Question: What does the recoil operator leave out at order 1/M², and how much is it for Li⁺ 1s2p?

Expanding the electron–nucleus Darwin–Breit Hamiltonian in 1/M gives the clamped-nucleus operator plus

H_rec = (1/2M) Σᵢⱼ [pᵢ·pⱼ − (Zαħ/rᵢ)(αᵢ + (αᵢ·nᵢ)nᵢ)·pⱼ].

M and Z are the nuclear mass and charge number, and α is the fine-structure constant. Electron i has mass m, momentum pᵢ and Dirac matrices αᵢ, and lies at distance rᵢ from the nucleus along the unit vector nᵢ. The sum includes i = j. For a one-electron ion with Dirac energy ε, rest energy included, the mean of H_rec is (m²c⁴ − ε²)/2Mc², which is (Zα)²m²c²/2M for 1s.

I want the specific mass shift of 1s2p in Li⁺, which comes from the terms with i ≠ j. Using the mean assumes that the shift is linear in m/M. Where does that assumption enter? Can I repair it by inserting the reduced mass, and how large is the correction?

Answer

The assumption enters when the mean is taken with the clamped-nucleus wavefunction. The next term has two parts, and the reduced mass supplies one of them.

1. Where the assumption enters

Take a spinless point nucleus with momentum P. The Darwin–Breit Hamiltonian is

H = H∞ + P²/2M + (Zαħ/2M) Σᵢ (1/rᵢ)(αᵢ + (αᵢ·nᵢ)nᵢ)·P,

with the electrons restricted to positive-energy states. H∞ is the clamped-nucleus operator. The last term is the Breit interaction of the electrons with a nucleus of velocity P/M. The vector field multiplying P has zero divergence, so the order of the factors does not matter.

In the rest frame of the ion P = −Σⱼ pⱼ. Substituting gives H = H∞ + H_rec with no term discarded. The truncation is the following step, ΔE = ⟨H_rec⟩. This is first-order perturbation theory, which omits the response of the wavefunction to the recoil.

I will restore that response at leading order in Zα. For p of order Zαmc, r is of order ħ/p and the matrix elements of αᵢ are of order p/mc. The second term of H_rec is then of order (Zα)² relative to the first, and it drops out with the other relativistic terms. In atomic units, with x = m/M, two electrons obey

H = ½(1 + x)(p₁² + p₂²) + V + xW,   W = p₁·p₂,   (1)

where V is the Coulomb energy. This operator is linear in x, so the whole x² term of the energy comes from the change of the wavefunction.

2. The first correction

Measure lengths in units of 1 + x Bohr radii. Each momentum is divided by 1 + x, and so is V, because it is homogeneous of degree −1 in the coordinates. Equation (1) becomes

H = (H₀ + ηW)/(1 + x),   η = x/(1 + x),   (2)

with H₀ = ½(p₁² + p₂²) + V. The factor 1/(1 + x) is the reduced mass in units of m.

For one electron W is absent, and the 1s energy is −Z²/[2(1 + x)]. Its linear term is xZ²/2, or (Zα)²m²c²/2M in ordinary units, which is the value you quote.

By 1s2p I mean the lowest odd-parity level with orbital angular momentum L = 1 for each total spin, ¹P or ³P. W conserves parity, orbital angular momentum and spin. Nondegenerate perturbation theory therefore applies within each symmetry, at fixed angular-momentum projections. If H₀ has eigenstates |n⟩ with energies Eₙ, and |0⟩ is our state, the eigenvalue of H₀ + ηW is E₀ + ηK₁ + η²K₂ + …, where

K₁ = ⟨0|W|0⟩,   K₂ = −Σ′ₙ |⟨n|W|0⟩|²/(Eₙ − E₀).

The prime omits n = 0, and the sum includes the continuum. All denominators are positive, so K₂ is negative.

Define the specific mass shift Δ as the energy minus E₀/(1 + x), the part that contains the normal mass shift. Positive Δ raises the level. From (2),

Δ = xK₁/(1 + x)² + x²K₂/(1 + x)³ + …
  = xK₁ + x²(K₂ − 2K₁) + O(x³).   (3)

The term xK₁ is the mean of the i ≠ j part of the recoil operator. Inserting the reduced mass gives −2x²K₁. The remaining x²K₂ comes from the admixture of other states by W, which no change of scale produces.

3. The coefficients in a model of Li⁺

To evaluate K₁ and K₂, replace V by a sum of one-electron potentials. An electron in an s wave sees −Z/r with Z = 3. An electron with l ≥ 1 sees −Z′/r, with an assumed screened charge Z′ = 2 that stands in for the repulsion. This V is still homogeneous of degree −1, so (3) holds for it. All numbers below belong to this model.

The radial functions u = rR and the energy are

u(1s) = 2Z^(3/2) r exp(−Zr),
u(2p) = Z′^(5/2) r² exp(−Z′r/2)/√24,
E₀ = −Z²/2 − Z′²/8.

The spatial state is [1s(1)2p(2) ± 2p(1)1s(2)]/√2, with the upper sign for the singlet.

The gradient takes l to l + 1 through the radial operator Dₗ = d/dr − (l + 1)/r, and takes l + 1 back to l through minus its transpose. Each Cartesian component of the gradient of an s orbital is a p wave with squared angular factor 1/3. For a p orbital, summed over components, the squared angular factors are 1/3 into s waves and 2/3 into d waves.

In K₁ the direct term vanishes by parity and the exchange term remains. Using D₀u(1s) = −Z u(1s),

K₁ = ±(1/3)⟨2p|D₀|1s⟩² = ±2(ZZ′)⁵/(Z + Z′/2)⁸ = ±0.237.

For K₂, note that W turns the product 1s(1)2p(2) into waves of types (p,s) and (p,d). It turns the exchanged product into (s,p) and (d,p). These two sets are orthogonal, so no cross term survives, and K₂ is the same for singlet and triplet:

K₂ = −(1/9) Σ′ ⟨a|D₀|1s⟩² ⟨2p|D₀|b⟩²/(e(a) + e(b) − E₀)
     − (2/9) Σ ⟨a|D₀|1s⟩² ⟨b|D₁|2p⟩²/(e(a) + e(b) − E₀).   (4)

Here e denotes a one-electron energy and a runs over the p states. The label b runs over s states in the first sum and over d states in the second. The prime omits a = 2p, b = 1s.

To include the continuum, represent each radial Hamiltonian in the seven functions r^(l+1) exp(−ζr) with ζ = 3^(k/3), k = −1, …, 5, and let the sums run over its eigenvectors. Every matrix element follows from ∫₀^∞ rⁿ exp(−σr) dr = n!/σⁿ⁺¹. The two terms of (4) come out as −0.343 and −0.228, so

K₂ = −0.571.

A coarser set of six exponents, ζ = 3^(k/2) with k = −1, …, 4, gives −0.570. Both sets contain the 1s and 2p orbitals, and our state is the lowest of its symmetry. By the Hylleraas variational principle each value is then an upper bound on the model's K₂.

The x² coefficient in (3) is K₂ − 2K₁ = −1.05 for the singlet, where the two parts add. For the triplet, where they oppose each other, it is −0.097.

4. The size of the correction

Take nuclear masses of 6 and 7 amu and express the level shifts as frequencies Δ/h. Each line gives the first-order shift, the second-order correction and the ratio of the second to the first.

M = 6 amu
¹P: +143 GHz, −58 MHz, ratio −4.0 × 10⁻⁴
³P: −143 GHz, −5.3 MHz, ratio 3.7 × 10⁻⁵

M = 7 amu
¹P: +122 GHz, −42 MHz, ratio −3.5 × 10⁻⁴
³P: −122 GHz, −3.9 MHz, ratio 3.2 × 10⁻⁵

For two isotopes with mass ratios x and x′, equation (3) gives, through second order,

Δ(x) − Δ(x′) = (x − x′)[K₁ + (x + x′)(K₂ − 2K₁)].

The relative correction to the isotope shift is thus the sum of the two separate ratios. For the lighter isotope minus the heavier, the first-order value is ±20.4 GHz. The correction is −15 MHz for ¹P and −1.4 MHz for ³P.

Inserting the reduced mass does not repair the first-order result. In this model it recovers 45% of the singlet correction. For the triplet at 7 amu it gives +19 MHz, whereas (3) gives −3.9 MHz, of the opposite sign. Since the computed K₂ is an upper bound, a larger basis cannot reverse that sign.

The two triplet curves lie on opposite sides of zero at every nuclear mass M. The plot compares the full second-order correction x²(K₂ − 2K₁) with its reduced-mass part −2x²K₁, both as frequencies, in the model with Z = 3 and Z′ = 2. For either spin the omitted term x²K₂ lowers the curve by the same amount, 23 MHz at 7 amu, which more than doubles the singlet correction and takes the triplet just below zero.

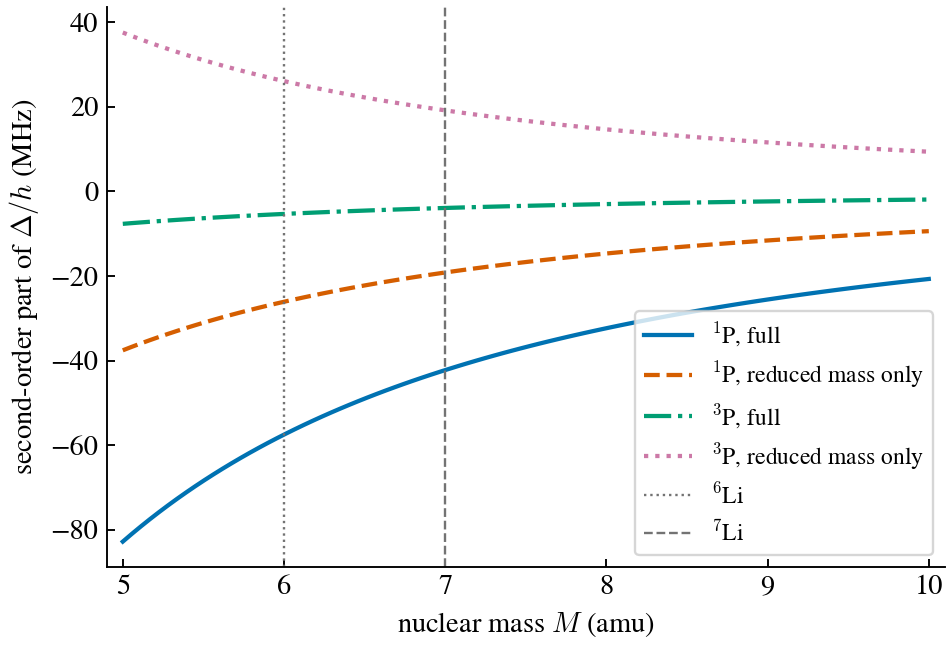

Equation (3) holds for an ion at rest with a spinless point nucleus, at leading order in Zα and through second order in m/M, with the full electron repulsion in V. Equation (4), the equality of K₂ for the two spins and the numbers rest in addition on the screened one-electron potentials.